# Getting the ensemble temperature from these curves

You asked how to get $T$ when no panel plots it. You need two readings at the same $\omega$, one from panel (a) and one from panel (c).

The fit adjusts three parameters of a density functional, starting from PBE, to seven small-basis CCSD(T) reaction energies. A penalty of strength $\omega$ holds the parameters near zero. Functionals with fitting cost $C$ then get weight $e^{-C/T}$, and $T$ is set so that their spread matches the training residuals:

$$T=\frac{7\,r^2}{N_{\rm eff}}$$

Here $r$ is the rms residual and $N_{\rm eff}$, the number of parameters the data really fix, is the sum of the three curves in (c).

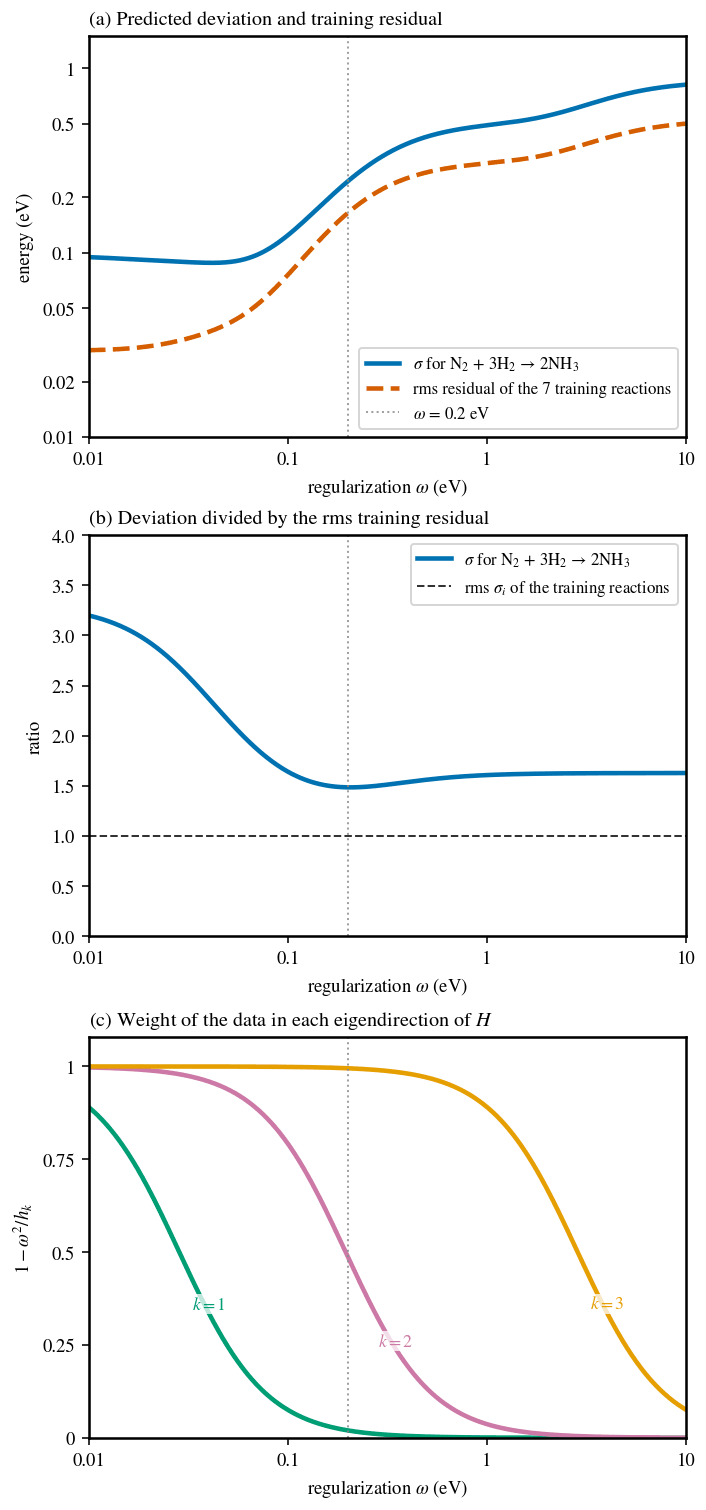

**At the dotted line:** in (c), $k=3$ gives about 1.00 and $k=1$ about 0.02. Read $k=2$ yourself and add all three. The dashed curve in (a) gives $r\approx0.16$ eV, so the numerator is $7\times0.16^2\approx0.18$ eV². Your division should give $T\approx0.12$ eV².

**At the right edge:** only $k=3$ still counts, at about 0.08. With $r\approx0.5$ eV, $T\approx22$ eV², some 180 times larger. The blue curve in (a), the predicted deviation $\sigma$, goes from about 0.24 to 0.8 eV, so $\sigma^2$ grows only about 11-fold. At a given $T$, a stiffer penalty narrows the spread, so don't use $T$ alone as an error bar.